# Temperature tolerance set by relative humidity

## Quantities and premises

I want to know how far the air temperature in a room may drift before the relative humidity leaves a prescribed band, when the amount of water in the air is not being corrected. The symbols are:

- $T$, the absolute temperature, and $R$, the molar gas constant;
- $p_w$, the partial pressure of water vapour in the air;
- $p_s(T)$, the pressure at which pure water vapour coexists with pure liquid water at temperature $T$;
- $r = p_w/p_s(T)$, the relative humidity over liquid water, written as a fraction;
- $L$, the molar latent heat of vaporisation, counted positive when liquid turns into vapour.

I use these premises:

1. Pure water vapour at $p_s$ obeys the ideal gas law.
2. The molar volume of the liquid is set to zero beside that of the vapour.
3. The vapour pressure $p_w$ stays fixed while $T$ changes. This follows if the total pressure $P$ and the mole fraction $x_w$ of water in the air are both fixed, because $p_w = x_w P$.
4. For finite temperature changes, $L$ is constant over the interval. The local slope does not need this premise.

## Slope of the saturation pressure

Along the coexistence curve the molar chemical potentials of liquid and vapour are equal:

$$\mu_l(T,p_s) = \mu_v(T,p_s).$$

If I move along the curve by $dT$, the pressure moves by $dp_s$ and the equality has to survive, so $d\mu_l = d\mu_v$. For each pure phase $d\mu = -s\,dT + v\,dp$, with $s$ the molar entropy and $v$ the molar volume. Therefore

$$-s_l\,dT + v_l\,dp_s = -s_v\,dT + v_v\,dp_s,$$

and collecting terms gives

$$\frac{dp_s}{dT} = \frac{s_v - s_l}{v_v - v_l}.$$

The entropy difference follows from the latent heat. Since $\mu = h - Ts$ for a pure phase, with $h$ the molar enthalpy, equal chemical potentials mean $h_v - h_l = T(s_v - s_l)$. The left side is $L$, so $s_v - s_l = L/T$ and

$$\frac{dp_s}{dT} = \frac{L}{T\,(v_v - v_l)}.$$

Now I use premises 1 and 2: $v_v = RT/p_s$ and $v_l = 0$. This gives

$$\frac{dp_s}{dT} = \frac{L\,p_s}{R T^2},
\qquad\text{or}\qquad
\frac{d\ln p_s}{dT} = \frac{L}{R T^2}.$$

This is the Clausius–Clapeyron equation for an ideal vapour. Here $L$ is the latent heat at the temperature $T$ where the slope is taken.

## Slope of the relative humidity

Taking the logarithm of the definition of $r$,

$$\ln r = \ln p_w - \ln p_s(T).$$

By premise 3 the first term does not change with temperature. Differentiating at fixed $p_w$ leaves

$$\boxed{\left(\frac{\partial \ln r}{\partial T}\right)_{p_w} = -\frac{L}{R T^2}}$$

The minus sign says that warming lowers the relative humidity: the vapour content is unchanged, while the saturation pressure in the denominator rises.

The boxed slope is a fractional change per kelvin. To get the change of $r$ itself I multiply by $r$:

$$\left(\frac{\partial r}{\partial T}\right)_{p_w} = -\frac{r L}{R T^2}.$$

I keep the two apart in the units: the first is in percent of the present value per kelvin, the second in percentage points of relative humidity per kelvin. They differ by the factor $r$.

## Finite temperature changes

Let the room's set point be $T_0$, with relative humidity $r_0$. With $L$ constant I integrate the slope from $T_0$ to $T$:

$$\ln\frac{r(T)}{r_0} = -\int_{T_0}^{T}\frac{L}{R T'^2}\,dT'
= \frac{L}{R}\left(\frac1T - \frac1{T_0}\right).$$

Hence

$$r(T) = r_0 \exp\!\left[\frac{L}{R}\left(\frac1T - \frac1{T_0}\right)\right].$$

The saturation pressure itself has dropped out, so I need no value for it. The function falls steadily with $T$. Each humidity limit therefore corresponds to one temperature limit at most, and the upper humidity limit belongs to the cold side.

## From a humidity band to a temperature band

Let the permitted band be $r_0 \pm \delta$, and define

$$\varepsilon = \frac{\delta}{r_0}, \qquad a = \frac{R T_0}{L}.$$

I require $0 < \varepsilon < 1$, and $r_0(1+\varepsilon) \le 1$ so that the air does not pass saturation inside the band.

**Cooling.** The upper limit is reached when $r = r_0(1+\varepsilon)$. Multiplying the integrated relation by $a$ gives

$$\frac{T_0}{T} - 1 = a\ln(1+\varepsilon) \equiv x.$$

So $T = T_0/(1+x)$, and the permitted drop is

$$\Delta T_c = T_0 - T = \frac{T_0\,x}{1+x}.$$

**Warming.** The lower limit is reached when $r = r_0(1-\varepsilon)$. In the same way,

$$1 - \frac{T_0}{T} = -a\ln(1-\varepsilon) \equiv y.$$

So $T = T_0/(1-y)$, and the permitted rise is

$$\Delta T_h = T - T_0 = \frac{T_0\,y}{1-y}.$$

This requires $y<1$. If $y \ge 1$, no finite temperature in this model brings the humidity down to the lower limit.

**Linear estimate.** Using the slope at $T_0$ for the whole interval, I set $\delta = (r_0L/RT_0^2)\,\Delta T$ and obtain

$$\Delta T_1 = \frac{\delta}{r_0}\,\frac{R T_0^2}{L} = a\,\varepsilon\,T_0.$$

## Which side sets the tolerance

The linear estimate lies between the two limits. For $0<\varepsilon<1$ the logarithm satisfies

$$\ln(1+\varepsilon) < \varepsilon < -\ln(1-\varepsilon).$$

Multiplying by $a$ gives $x < a\varepsilon < y$. Because $x>0$, I also have $x/(1+x) < x$; because $0<y<1$, I have $y/(1-y) > y$. Together,

$$\Delta T_c < \Delta T_1 < \Delta T_h.$$

The cold side is the tighter one. If the temperature specification is to be symmetric, $T_0 \pm \Delta T$, its largest permitted half-width is therefore $\Delta T_c$. The linear estimate would let the air become too humid at the cold end.

To see how the asymmetry arises, I expand to second order in $\varepsilon$. For cooling, $x = a(\varepsilon - \varepsilon^2/2 + \dots)$ and $x/(1+x) = x - x^2 + \dots$, so

$$\Delta T_c = \Delta T_1\left[1 - \left(\tfrac12 + a\right)\varepsilon + O(\varepsilon^2)\right].$$

For warming, $y = a(\varepsilon + \varepsilon^2/2 + \dots)$ and $y/(1-y) = y + y^2 + \dots$, so

$$\Delta T_h = \Delta T_1\left[1 + \left(\tfrac12 + a\right)\varepsilon + O(\varepsilon^2)\right].$$

The term $\tfrac12$ comes from the curvature of the logarithm, and the term $a$ from the reciprocal temperature in the integrated relation.

## What changes if the air is sealed in

Premise 3 fixes the vapour pressure. I check what happens if I fix the vapour density instead, as in a rigid sealed volume with no uptake or release of water. Treating the vapour in the air as ideal too, $p_w$ is proportional to $T$, and $d\ln p_w/dT = 1/T$. The same definition of $r$ then gives

$$\left(\frac{\partial \ln r}{\partial T}\right)_{\text{density}}
= \frac1T - \frac{L}{R T^2}
= -\frac{L - RT}{R T^2}.$$

For $L > RT$ the humidity still falls on warming, but the magnitude of the slope is smaller by the fraction $RT/L$. The temperature tolerance derived above belongs to the fixed-pressure case.

## Packaging room

The set point is 25 °C and 55 % relative humidity, so $T_0$ = 298.15 K. I prescribe a humidity band of ±3 percentage points, and I take an assumed constant latent heat $L$ = 44 kJ/mol. The numbers below are results of this model.

The fractional slope at the set point is

$-L/(RT_0^2)$ = −5.95 % of the present value per kelvin.

Multiplied by $r_0$, this is −3.27 percentage points of relative humidity per kelvin.

For the band I have $\varepsilon$ = 0.0545 and $a$ = 0.0563. The three temperature intervals are:

| Quantity | Value in K |
|---|---|
| Permitted cooling $\Delta T_c$ | 0.889 |
| Linear estimate $\Delta T_1$ | 0.916 |
| Permitted warming $\Delta T_h$ | 0.945 |

The air may therefore range from 24.11 °C, where the relative humidity reaches 58 %, to 25.95 °C, where it reaches 52 %. If I cooled by the linear estimate instead, the humidity would be 58.1 %, above the upper limit. A symmetric specification that keeps the humidity inside its band at fixed vapour pressure thus has a largest half-width of $\Delta T_c$ = 0.889 K.

How does the gap between the cooling and warming limits change as the humidity band widens? The plot shows $\Delta T_c$, $\Delta T_1$ and $\Delta T_h$ against $\delta$, with the set point held at 25 °C and 55 % relative humidity and $L$ at 44 kJ/mol. The three curves nearly coincide for a narrow band and spread apart for a wide one, where the linear estimate increasingly overstates the permitted cooling and understates the permitted warming.

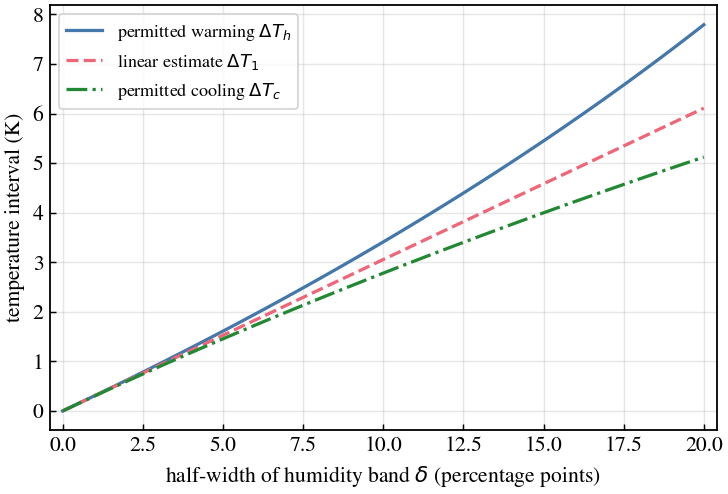

